\section{Geometric interpolation of dopant diffusivity in relaxed silicon--germanium}
\label{app:geo}

The diffusivity of a dopant in a relaxed $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ alloy follows from its values in silicon and germanium at the same temperature, provided that the activation energy and the logarithm of the prefactor are both linear in $x$. This appendix derives that rule and its converse, and then adds a bowing term to the activation energy.

\subsection{Premises and conventions}

The composition variable $x$ is the atomic fraction of germanium, with $0\le x\le 1$. The absolute temperature is $T$, and $k$ is the Boltzmann constant. The symbol $D(x,T)$ denotes the diffusivity of one dopant species in a homogeneous, stress-free alloy. Each composition has its own stress-free lattice parameter, so strain is not a separate variable. The dopant concentration is taken to be low enough that $D$ does not depend on it. The subscripts Si and Ge mark the values at $x=0$ and $x=1$.

Three premises are used.

\emph{Premise 1.} At each composition the diffusivity has the Arrhenius form
\begin{equation}
D(x,T)=D_0(x)\,\exp\!\left[-\frac{E(x)}{kT}\right],
\label{eq:arr}
\end{equation}
where $D_0(x)>0$ and $E(x)$ do not depend on temperature.

\emph{Premise 2.} The activation energy is linear in composition, $E(x)=A+Cx$ with constants $A$ and $C$. Setting $x=0$ gives $A=E_{\mathrm{Si}}$, and setting $x=1$ gives $C=E_{\mathrm{Ge}}-E_{\mathrm{Si}}$. Hence
\begin{equation}
E(x)=(1-x)E_{\mathrm{Si}}+xE_{\mathrm{Ge}} .
\label{eq:Elin}
\end{equation}

\emph{Premise 3.} The logarithm of the prefactor is linear in composition. The logarithm needs a dimensionless argument, so a constant reference diffusivity $D_{\mathrm r}$ is introduced. The same endpoint argument gives
\begin{equation}
\ln\frac{D_0(x)}{D_{\mathrm r}}=(1-x)\ln\frac{D_{0,\mathrm{Si}}}{D_{\mathrm r}}+x\ln\frac{D_{0,\mathrm{Ge}}}{D_{\mathrm r}} .
\label{eq:Plin}
\end{equation}
The choice of $D_{\mathrm r}$ has no effect. A different reference adds the same constant to all three logarithms, and the weights $1-x$ and $x$ sum to one, so both sides change equally.

\subsection{The interpolation rule}

The logarithm of Eq.~\eqref{eq:arr} is
\begin{equation}
\ln\frac{D(x,T)}{D_{\mathrm r}}=\ln\frac{D_0(x)}{D_{\mathrm r}}-\frac{E(x)}{kT}.
\label{eq:logarr}
\end{equation}
Inserting Eqs.~\eqref{eq:Elin} and \eqref{eq:Plin} and collecting the terms with equal weights gives
\begin{equation}
\ln\frac{D(x,T)}{D_{\mathrm r}}
=(1-x)\left[\ln\frac{D_{0,\mathrm{Si}}}{D_{\mathrm r}}-\frac{E_{\mathrm{Si}}}{kT}\right]
+x\left[\ln\frac{D_{0,\mathrm{Ge}}}{D_{\mathrm r}}-\frac{E_{\mathrm{Ge}}}{kT}\right].
\label{eq:collect}
\end{equation}
By Eq.~\eqref{eq:logarr} at $x=0$ and $x=1$, the two brackets are $\ln[D_{\mathrm{Si}}(T)/D_{\mathrm r}]$ and $\ln[D_{\mathrm{Ge}}(T)/D_{\mathrm r}]$. Exponentiation produces the factor $D_{\mathrm r}^{\,1-(1-x)-x}=1$, and the result is
\begin{equation}
D_{\mathrm{geo}}(x,T)=D_{\mathrm{Si}}(T)^{\,1-x}\,D_{\mathrm{Ge}}(T)^{\,x}.
\label{eq:geo}
\end{equation}
This is the weighted geometric mean of the endpoint diffusivities. Both endpoints are taken at the temperature of the alloy. The exponents sum to one, so the right-hand side has the unit of a diffusivity.

With the endpoint ratio
\begin{equation}
r(T)=\frac{D_{\mathrm{Ge}}(T)}{D_{\mathrm{Si}}(T)}
=\frac{D_{0,\mathrm{Ge}}}{D_{0,\mathrm{Si}}}\exp\!\left[\frac{E_{\mathrm{Si}}-E_{\mathrm{Ge}}}{kT}\right],
\label{eq:r}
\end{equation}
the rule takes the equivalent forms
\begin{equation}
D_{\mathrm{geo}}=D_{\mathrm{Si}}\,r^{x}=D_{\mathrm{Ge}}\,r^{-(1-x)} .
\label{eq:rform}
\end{equation}
Equal steps $\Delta x$ therefore multiply the diffusivity by equal factors $r^{\Delta x}$.

\subsection{The converse}

Let Premise 1 hold while Premises 2 and 3 are dropped. Define $e(x)$ as $E(x)$ minus the right-hand side of Eq.~\eqref{eq:Elin}, and $l(x)$ as $\ln[D_0(x)/D_{\mathrm r}]$ minus the right-hand side of Eq.~\eqref{eq:Plin}. Repeating the steps that led to Eq.~\eqref{eq:geo} gives
\begin{equation}
\ln\frac{D(x,T)}{D_{\mathrm{geo}}(x,T)}=l(x)-\frac{e(x)}{kT}.
\label{eq:dev}
\end{equation}
At a single temperature, geometric interpolation thus requires $l(x)=e(x)/kT$, which nonzero deviations can satisfy by compensating each other. Suppose instead that it holds for every $x$ at two different temperatures $T_1$ and $T_2$. Subtracting the two conditions yields
\begin{equation}
e(x)\left(\frac{1}{kT_1}-\frac{1}{kT_2}\right)=0 .
\end{equation}
The bracket is nonzero, so $e(x)=0$, and then $l(x)=0$. Under Premise 1, geometric interpolation at two temperatures is therefore equivalent to the linearity of both $E$ and $\ln D_0$.

\subsection{Bowing of the activation energy}

Premise 2 is now replaced by
\begin{equation}
E(x)=(1-x)E_{\mathrm{Si}}+xE_{\mathrm{Ge}}+b\,x(1-x),
\label{eq:bow}
\end{equation}
with $b$ independent of $x$ and $T$. In this sign convention a positive $b$ raises the activation energy between the endpoints. A quadratic polynomial that vanishes at $x=0$ and $x=1$ is a multiple of $x(1-x)$, so Eq.~\eqref{eq:bow} is the general quadratic form with fixed endpoint energies.

Premise 3 is kept, so $l(x)=0$ and $e(x)=b\,x(1-x)$. Equation~\eqref{eq:dev} then gives
\begin{equation}
D(x,T)=D_{\mathrm{Si}}(T)^{1-x}D_{\mathrm{Ge}}(T)^{x}
\exp\!\left[-\frac{b\,x(1-x)}{kT}\right].
\label{eq:main}
\end{equation}
The last factor equals one at both endpoints. For $b>0$ it is smaller than one between them, and for $b<0$ it is larger. Since $x(1-x)$ has its maximum $1/4$ at $x=1/2$, the factor departs most from one there, where it equals $\exp(-b/4kT)$.

A bowing term can also enter the prefactor. Let $l(x)=s\,x(1-x)$ with a dimensionless constant $s$. Equation~\eqref{eq:dev} becomes
\begin{equation}
\ln\frac{D}{D_{\mathrm{geo}}}=-\frac{B(T)\,x(1-x)}{kT},\qquad B(T)=b-s\,kT .
\label{eq:B}
\end{equation}
One temperature fixes the combination $B$. Values $B_1$ and $B_2$ at two temperatures give two linear equations, $B_1=b-s\,kT_1$ and $B_2=b-s\,kT_2$. Their solution is
\begin{equation}
b=\frac{T_2B_1-T_1B_2}{T_2-T_1},\qquad
s=\frac{B_1-B_2}{k(T_2-T_1)} .
\label{eq:sep}
\end{equation}
Below, $s=0$, as in Eq.~\eqref{eq:main}.

\subsection{Slope and extremum in composition}

With $\beta=b/kT$, Eq.~\eqref{eq:main} reads
\begin{equation}
\ln\frac{D}{D_{\mathrm{Si}}}=x\ln r-\beta x(1-x).
\label{eq:quad}
\end{equation}
Differentiation at fixed temperature gives
\begin{equation}
\frac{\partial\ln D}{\partial x}=\ln r-\beta(1-2x),\qquad
\frac{\partial^2\ln D}{\partial x^2}=2\beta .
\label{eq:slope}
\end{equation}
The slope is $\ln r-\beta$ at the silicon end and $\ln r+\beta$ at the germanium end. For $\beta\neq0$ it vanishes at
\begin{equation}
x^*=\frac12-\frac{\ln r}{2\beta},
\label{eq:xstar}
\end{equation}
which lies between 0 and 1 if and only if $|\ln r|<|\beta|$. The second derivative makes this point a minimum for $b>0$ and a maximum for $b<0$. Equation~\eqref{eq:xstar} can be written as $\ln r-\beta=-2\beta x^*$. Inserting this into Eq.~\eqref{eq:quad} at $x=x^*$ gives $\ln(D/D_{\mathrm{Si}})=-2\beta x^{*2}+\beta x^{*2}$, so that
\begin{equation}
D(x^*,T)=D_{\mathrm{Si}}(T)\exp(-\beta x^{*2}).
\end{equation}
If $\ln r>|\beta|$, the slope is positive at both ends. Being linear in $x$, it is then positive throughout, and the diffusivity rises monotonically with germanium fraction.

\subsection{Linear interpolation and endpoint errors}

Linear interpolation of the diffusivity itself would give $D_{\mathrm{lin}}=(1-x)D_{\mathrm{Si}}+xD_{\mathrm{Ge}}$. The logarithm is strictly concave, hence
\begin{equation}
\ln\frac{D_{\mathrm{lin}}}{D_{\mathrm r}}\ge(1-x)\ln\frac{D_{\mathrm{Si}}}{D_{\mathrm r}}+x\ln\frac{D_{\mathrm{Ge}}}{D_{\mathrm r}}
=\ln\frac{D_{\mathrm{geo}}}{D_{\mathrm r}} .
\end{equation}
For $0<x<1$ equality requires $D_{\mathrm{Si}}=D_{\mathrm{Ge}}$. Dividing Eq.~\eqref{eq:rform} by $D_{\mathrm{lin}}$ gives
\begin{equation}
\frac{D_{\mathrm{geo}}}{D_{\mathrm{lin}}}=\frac{r^x}{1-x+xr}.
\label{eq:ratio}
\end{equation}
For $r\to\infty$ at fixed $0<x<1$ this ratio approaches $r^{-(1-x)}/x$ and tends to zero.

Equation~\eqref{eq:main} also shows how errors in the inputs propagate. If $D_{\mathrm{Si}}$ is multiplied by $f_{\mathrm{Si}}$, $D_{\mathrm{Ge}}$ by $f_{\mathrm{Ge}}$, and $b$ is changed by $\delta b$, the alloy diffusivity is multiplied by
\begin{equation}
f_{\mathrm{Si}}^{\,1-x}\,f_{\mathrm{Ge}}^{\,x}\exp\!\left[-\frac{\delta b\,x(1-x)}{kT}\right].
\label{eq:err}
\end{equation}
Near the germanium end the exponent $1-x$ is small, and an error factor in the silicon value is correspondingly reduced.

\subsection{Diffusion length and predeposition depth}

For a thermal step of duration $t$ at constant temperature, define $L=\sqrt{Dt}$. Taking the square root of Eq.~\eqref{eq:main} and distributing $t^{1/2}=t^{(1-x)/2}t^{x/2}$ gives
\begin{equation}
L=L_{\mathrm{Si}}^{\,1-x}L_{\mathrm{Ge}}^{\,x}\exp\!\left[-\frac{b\,x(1-x)}{2kT}\right],
\label{eq:L}
\end{equation}
where all three lengths refer to the same $t$ and $T$.

Consider predeposition into a homogeneous half-space $z\ge0$ that is initially free of the dopant, with a surface concentration $C_{\mathrm s}$ held constant. The diffusion equation $\partial C/\partial t=D\,\partial^2C/\partial z^2$ then has the solution
\begin{equation}
C(z,t)=C_{\mathrm s}\,\mathrm{erfc}\!\left(\frac{z}{2L}\right).
\label{eq:erfc}
\end{equation}
To verify it, set $y=z/(2\sqrt{Dt})$ and use $\mathrm{d}\,\mathrm{erfc}(y)/\mathrm{d}y=-2e^{-y^2}/\sqrt\pi$. Since $\partial y/\partial t=-y/(2t)$, the time derivative of $C$ is $C_{\mathrm s}\,y\,e^{-y^2}/(\sqrt\pi\,t)$. Since $\partial y/\partial z=1/(2\sqrt{Dt})$, the second depth derivative is $C_{\mathrm s}\,y\,e^{-y^2}/(\sqrt\pi\,Dt)$, and multiplication by $D$ reproduces the time derivative. The surface value is $C_{\mathrm s}$ because $\mathrm{erfc}(0)=1$, and for $z>0$ the concentration tends to zero as $t\to0$.

The depth at which $C/C_{\mathrm s}$ has fallen to a chosen fraction $\phi$ is $z_\phi=2y_\phi L$, where $\mathrm{erfc}(y_\phi)=\phi$. The number $y_\phi$ does not depend on composition, so $z_\phi$ obeys the same interpolation rule as $L$.

\subsection{Numerical illustration: phosphorus in germanium-rich alloy}

The setting is phosphorus in relaxed Si$_{0.1}$Ge$_{0.9}$ at 700~$^\circ$C, that is, at 973.15~K. It is treated as a model system with assumed diffusion parameters. For the silicon endpoint the assumed prefactor is 4~cm$^2$/s and the assumed activation energy is 3.7~eV. For the germanium endpoint the assumed values are 10~cm$^2$/s and 2.9~eV. The bowing parameter is assumed to be $b=$~0.2~eV. The numbers below are results of this model.

The thermal energy is $kT=$~83.9~meV. Equation~\eqref{eq:arr} gives the endpoint diffusivities
\begin{itemize}
\item $D_{\mathrm{Si}}=$ 2.76 × 10⁻⁵ nm$^2$/s,
\item $D_{\mathrm{Ge}}=$ 0.958 nm$^2$/s.
\end{itemize}
Their logarithmic ratio is $\ln r=$~10.5. From Eq.~\eqref{eq:rform}, the geometric interpolation without bowing is
\begin{itemize}
\item $D_{\mathrm{geo}}=$ 0.337 nm$^2$/s.
\end{itemize}
The bowing term adds 18 meV to the activation energy, which multiplies the diffusivity by 0.807. Equation~\eqref{eq:main} then gives
\begin{itemize}
\item $D=$ 0.272 nm$^2$/s.
\end{itemize}

The premises give the same value directly. The interpolated prefactor is 9.12 cm$^2$/s, and the activation energy from Eq.~\eqref{eq:bow} is 2.998 eV. Inserting both into Eq.~\eqref{eq:arr} yields 0.272 nm$^2$/s.

Linear interpolation of the endpoint diffusivities would give 0.862 nm$^2$/s, which is 2.56 times $D_{\mathrm{geo}}$. Here $\beta=$~2.38 is smaller than $\ln r$, so the model diffusivity rises monotonically from silicon to germanium. By Eq.~\eqref{eq:err}, a tenfold increase of the assumed silicon diffusivity would multiply the alloy value by 1.26, while a tenfold increase of the germanium diffusivity would multiply it by 7.94.

How far apart do the interpolation rules lie as silicon is added to germanium? The figure shows $D_{\mathrm{lin}}$, $D_{\mathrm{geo}}$ and the model diffusivity $D$ for $1/2\le x\le1$ at 700~$^\circ$C, with $b=$~0.2~eV for $D$. The three curves meet at pure germanium and separate towards $x=1/2$, where linear interpolation lies far above the other two and bowing lowers $D$ to 0.551 times $D_{\mathrm{geo}}$.

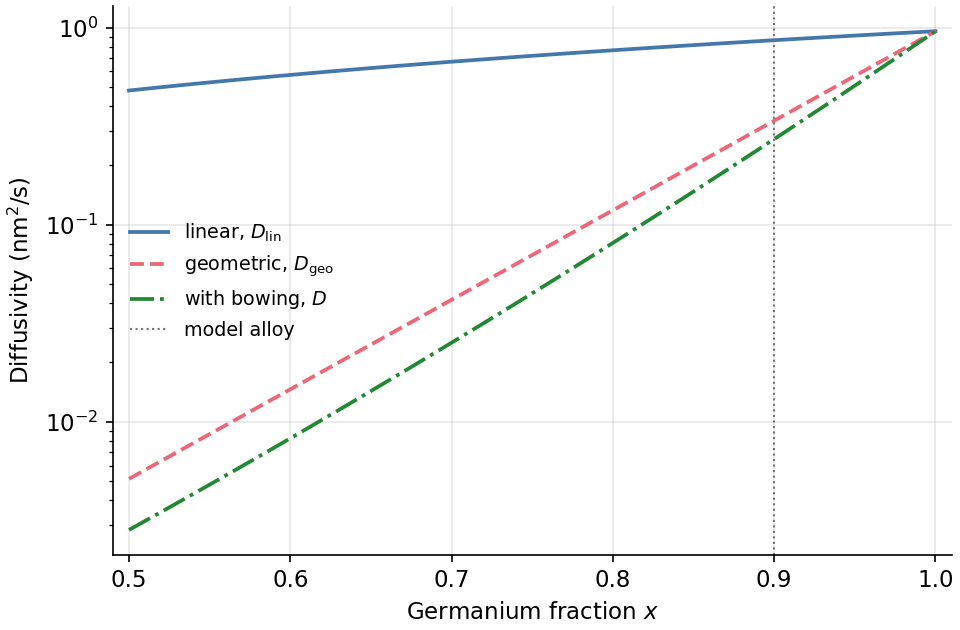

For a predeposition of 3600~s the diffusion length in the alloy is $L=$~31.3~nm, compared with 58.7~nm at the germanium endpoint. With the surface concentration held constant, the phosphorus concentration falls to a fraction 0.01 of its surface value at a depth of 114~nm in the model alloy.